# Effective segregation coefficient with dopant escape through the growing oxide

## Statement

Silicon with a uniform initial dopant concentration $C_B$ is oxidised in the parabolic regime, so that the oxide thickness is $x_o=\sqrt{Bt}$. The dopant diffuses in the oxide with diffusivity $D_o$, and its concentration is zero at the gas surface. Let $m$ be the segregation coefficient, defined as the concentration in silicon divided by the concentration in oxide, both taken at the interface. With

$$h=\sqrt{\frac{B}{4D_o}},\qquad E(h)=\frac{e^{-h^2}}{\sqrt{\pi}\,h\,\operatorname{erf}h},$$

the dopant profile in the silicon is the one for an oxide that loses no dopant, with $m$ replaced by

$$\boxed{\,m_{\rm eff}=\frac{m}{1+E(h)}\,}$$

Let $\beta$ be the thickness of silicon consumed per unit thickness of oxide formed, $D_s$ the dopant diffusivity in silicon, and

$$g=\beta\sqrt{\frac{B}{4D_s}},\qquad G(g)=\sqrt{\pi}\,g\,e^{g^2}\operatorname{erfc}g .$$

The concentration $C_s$ on the silicon side of the interface is then constant in time and equals

$$\frac{C_s}{C_B}=\frac{1}{1+G(g)\left(\dfrac{1}{\beta m_{\rm eff}}-1\right)} .$$

The silicon is depleted of dopant at the interface if and only if $\beta m_{\rm eff}<1$, that is, if and only if

$$\beta m<1+E(h).$$

For every $m$, however large, this condition is met when $D_o/B$ is large enough.

## Premises and conventions

1. The geometry is planar. Growth starts at $t=0$ from bare silicon, and $x_o=\sqrt{Bt}$ with constant $B$. The growth rate is $v=dx_o/dt=\tfrac12\sqrt{B/t}$.
2. New oxide forms at the silicon interface. Oxide already formed is rigid and moves as a whole.
3. $D_o$, $D_s$, $m$ and $\beta$ are constants. Dopant moves by Fick's law in each solid, without drift in an electric field.
4. The interface stores no dopant, and the concentrations on its two sides keep the ratio $m$.
5. The gas surface is a perfect sink: the dopant concentration there is zero.
6. The silicon is deep enough to be treated as half-infinite, with concentration $C_B$ far from the interface and everywhere at $t=0$.

Two coordinates are used. In the oxide, $y$ is measured from the gas surface towards the silicon, so the interface lies at $y=x_o$. This coordinate is fixed to the rigid oxide. In the silicon, $x$ is measured from the original silicon surface into the crystal and is fixed to the lattice. The interface lies there at $x=s=\beta x_o$. Because each coordinate is at rest in its own solid, neither diffusion equation contains a convection term.

The data contain no fixed length and no fixed time. The solution sought is therefore the self-similar one, in which each concentration depends on position and time through position divided by $\sqrt t$. Both interface concentrations are then constant in time.

## Proof

### Step 1: profile in the oxide

Write the oxide concentration as $C(y,t)=F(\eta)$ with $\eta=y/(2\sqrt{D_ot})$. Then

$$\frac{\partial C}{\partial t}=-\frac{\eta}{2t}F',\qquad D_o\frac{\partial^2C}{\partial y^2}=\frac{1}{4t}F'' ,$$

and the diffusion equation becomes $F''+2\eta F'=0$. One integration gives $F'\propto e^{-\eta^2}$, and a second gives $F=a_0+a_1\operatorname{erf}\eta$ with constants $a_0$ and $a_1$.

The sink at $y=0$ requires $a_0=0$. At the interface,

$$\eta=\frac{\sqrt{Bt}}{2\sqrt{D_ot}}=h .$$

If $C_o$ denotes the oxide concentration at the interface, then $a_1=C_o/\operatorname{erf}h$ and

$$C(y,t)=C_o\,\frac{\operatorname{erf}\!\left(y/2\sqrt{D_ot}\right)}{\operatorname{erf}h}.$$

### Step 2: dopant taken up by the oxide

The dopant content of the oxide per unit area changes at the rate

$$\frac{d}{dt}\int_0^{x_o}C\,dy=C_ov+D_o\left.\frac{\partial C}{\partial y}\right|_{x_o}-D_o\left.\frac{\partial C}{\partial y}\right|_{0}.$$

The first term comes from the moving upper limit. The other two follow from the diffusion equation. The last term is the loss to the gas, so the rate at which dopant enters through the interface is

$$J=C_ov+D_o\left.\frac{\partial C}{\partial y}\right|_{x_o}.$$

The profile of Step 1 gives

$$D_o\left.\frac{\partial C}{\partial y}\right|_{x_o}=C_o\sqrt{\frac{D_o}{\pi t}}\;\frac{e^{-h^2}}{\operatorname{erf}h}.$$

Division by $v=\tfrac12\sqrt{B/t}$ and use of $2\sqrt{D_o/B}=1/h$ turn this into

$$D_o\left.\frac{\partial C}{\partial y}\right|_{x_o}=C_ov\,\frac{e^{-h^2}}{\sqrt\pi\,h\operatorname{erf}h}=C_ov\,E(h).$$

With $C_o=C_s/m$ the uptake is

$$J=\frac{C_s}{m}\,[1+E(h)]\,v=\frac{C_s}{m_{\rm eff}}\,v .$$

### Step 3: comparison with an oxide that loses no dopant

Suppose that the gas surface is sealed instead, so that the flux there is zero. The uniform profile $C=C_o$ then satisfies the diffusion equation, the zero-flux condition and the interface condition. Its gradient vanishes, and the uptake is $J=C_ov=C_sv/m$.

The silicon is coupled to the oxide through $J$ alone. In both cases $J$ is a constant times $C_sv$. The constant is $1/m$ for the sealed oxide and $1/m_{\rm eff}$ for the open one, and everything else in the silicon problem is the same. This proves the replacement rule.

### Step 4: profile in the silicon

The reduction of Step 1 applies to the silicon with $D_s$ in place of $D_o$. The solution that tends to $C_B$ far from the interface, and at every fixed $x>0$ as $t\to0$, is

$$C(x,t)=C_B+A\operatorname{erfc}\!\left(\frac{x}{2\sqrt{D_st}}\right).$$

At $x=s=\beta\sqrt{Bt}$ the argument equals $g$, hence $A=(C_s-C_B)/\operatorname{erfc}g$.

The interface advances into the silicon at speed $\beta v$ and sweeps up dopant at the rate $\beta vC_s$. Diffusion carries dopant towards the interface at the rate $D_s\,\partial C/\partial x$. Since the interface stores nothing, the sum equals the uptake:

$$\beta vC_s+D_s\left.\frac{\partial C}{\partial x}\right|_{s}=\frac{C_s}{m_{\rm eff}}\,v .$$

Differentiation of the profile, followed by $2\sqrt{D_s/B}=\beta/g$, gives

$$\frac{D_s}{v}\left.\frac{\partial C}{\partial x}\right|_{s}=-A\,\frac{\beta e^{-g^2}}{\sqrt\pi\,g}=-\frac{\beta\,(C_s-C_B)}{G(g)} .$$

Inserted in the balance, this yields

$$C_s-C_B=G(g)\left(1-\frac{1}{\beta m_{\rm eff}}\right)C_s ,$$

and solving for $C_s/C_B$ gives the formula of the statement.

### Step 5: sign of the change in the silicon

For $g>0$ the function $G$ lies between 0 and 1. It is positive by definition. In the integral for $\operatorname{erfc}g$ the variable $u$ exceeds $g$, so that

$$\operatorname{erfc}g=\frac{2}{\sqrt\pi}\int_g^\infty e^{-u^2}du<\frac{2}{\sqrt\pi}\int_g^\infty\frac{u}{g}\,e^{-u^2}du=\frac{e^{-g^2}}{\sqrt\pi\,g},$$

which is the statement $G<1$. The denominator of $C_s/C_B$ can be written as $(1-G)+G/(\beta m_{\rm eff})$ and is therefore positive. It exceeds 1 exactly when $\beta m_{\rm eff}<1$. This is the condition for $C_s<C_B$.

The difference $C-C_B$ has the sign of $A$ at every depth. The silicon is thus depleted at all depths when $\beta m_{\rm eff}<1$, and enriched at all depths when $\beta m_{\rm eff}>1$.

### Step 6: a large segregation coefficient does not prevent depletion

In $E(h)$ the numerator falls with $h$ and the denominator rises, so $E$ decreases strictly. For $h\to0$ the relation $\operatorname{erf}h\simeq2h/\sqrt\pi$ gives

$$E(h)\simeq\frac{1}{2h^2}=\frac{2D_o}{B},$$

which grows without bound. For $h\to\infty$, $E$ tends to zero.

Two cases follow.

- If $\beta m\le1$, the condition $\beta m<1+E(h)$ holds for every finite $h$, and the silicon is depleted.
- If $\beta m>1$, a sealed oxide would leave the silicon enriched. With an open surface there is one value $h_c$ for which $E(h_c)=\beta m-1$. The silicon is depleted for $h<h_c$, that is, for $D_o>B/(4h_c^2)$.

As $m\to\infty$, $h_c$ tends to zero and the small-$h$ form of $E$ applies. The critical diffusivity then approaches $\beta mB/2$. This completes the proof. $\blacksquare$

## Dopant budget of the oxide

The budget shows where the factor $e^{-h^2}$ comes from. The amount that has left through the gas surface by time $t$ is the time integral of the surface flux:

$$N_{\rm esc}=\int_0^t\frac{C_o}{\operatorname{erf}h}\sqrt{\frac{D_o}{\pi t'}}\,dt'=\frac{C_ox_o}{\sqrt\pi\,h\operatorname{erf}h}.$$

The amount still in the oxide follows from $\int_0^h\operatorname{erf}\eta\,d\eta=h\operatorname{erf}h-(1-e^{-h^2})/\sqrt\pi$:

$$N_{\rm ox}=C_ox_o\left[1-\frac{1-e^{-h^2}}{\sqrt\pi\,h\operatorname{erf}h}\right].$$

The sum is $C_ox_o[1+E(h)]$, which is the time integral of $J$ found in Step 2.

A sealed oxide with the same $C_o$ would hold $C_ox_o$. The open oxide holds less, and this deficit supplies the part $1-e^{-h^2}$ of the escaped dopant. The remaining part $e^{-h^2}$ is extra uptake from the silicon, and it alone changes $m$ into $m_{\rm eff}$.

The escaped fraction of the total uptake is

$$f=\frac{N_{\rm esc}}{N_{\rm esc}+N_{\rm ox}}=\frac{1}{\sqrt\pi\,h\operatorname{erf}h+e^{-h^2}} .$$

## Numerical illustration: a model of boron in dry oxygen

Silicon with a boron concentration of 10¹⁶ cm⁻³ is oxidised in dry oxygen at 1200 °C for 3600 s. The parameters are assumed values for a model of this process:

- parabolic constant $B$ = 1.2 × 10⁻¹³ cm²/s
- diffusivity in the oxide $D_o$ = 10⁻¹⁴ cm²/s
- diffusivity in the silicon $D_s$ = 10⁻¹² cm²/s
- segregation coefficient $m$ = 0.5
- silicon consumed per unit oxide thickness $\beta$ = 0.44

**Effective coefficient.** The growth parameter is $h$ = 1.73, and the escape term is $E$ = 0.0165. Hence $m_{\rm eff}$ = 0.4919, which is 1.62 % below $m$.

**Silicon.** Here $g$ = 0.0762 and $G$ = 0.124. The interface concentration is $C_s/C_B$ = 0.6898. For a sealed oxide the same formula with $m$ gives 0.6943. Since $\beta m$ = 0.220 is below 1, the model silicon is depleted in both cases, and escape deepens the depletion.

The plot below shows $C_s/C_B$ against $D_o$ for the assumed $m$ and two larger values, with $B$ = 1.2 × 10⁻¹³ cm²/s, $D_s$ = 10⁻¹² cm²/s and $\beta$ = 0.44 held fixed. For $m$ = 0.5 the silicon is depleted over the whole range. For the two larger values it is enriched at small $D_o$ and becomes depleted as $D_o$ grows, with the crossing at a higher $D_o$ for the larger $m$.

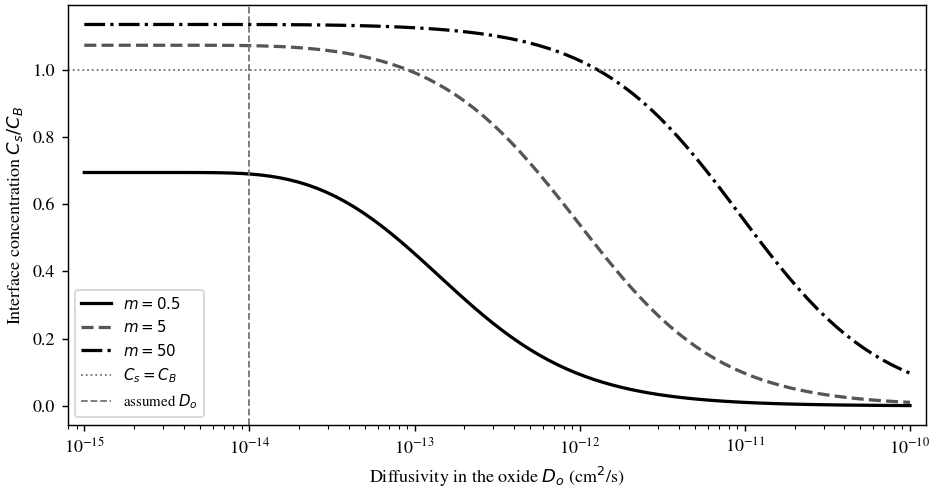

**Oxide.** The oxide is 208 nm thick at the end. It has taken up 2.91 × 10¹¹ boron atoms per cm², of which 9.48 × 10¹⁰ per cm² have escaped. The escaped fraction is $f$ = 0.325. The factor $e^{-h^2}$ = 0.0498 explains why this loss has so small an effect on $m_{\rm eff}$: it is the share of the escaped boron that appears as extra uptake relative to a sealed oxide with the same $C_o$.

**Diffusivity that halves the coefficient.** The condition $m_{\rm eff}=m/2$ means $E(h)=1$, or $\sqrt\pi\,h\operatorname{erf}h=e^{-h^2}$. Its root is $h$ = 0.620. At the assumed $B$ this corresponds to $D_o$ = 7.80 × 10⁻¹⁴ cm²/s, which is 7.80 times the assumed oxide diffusivity.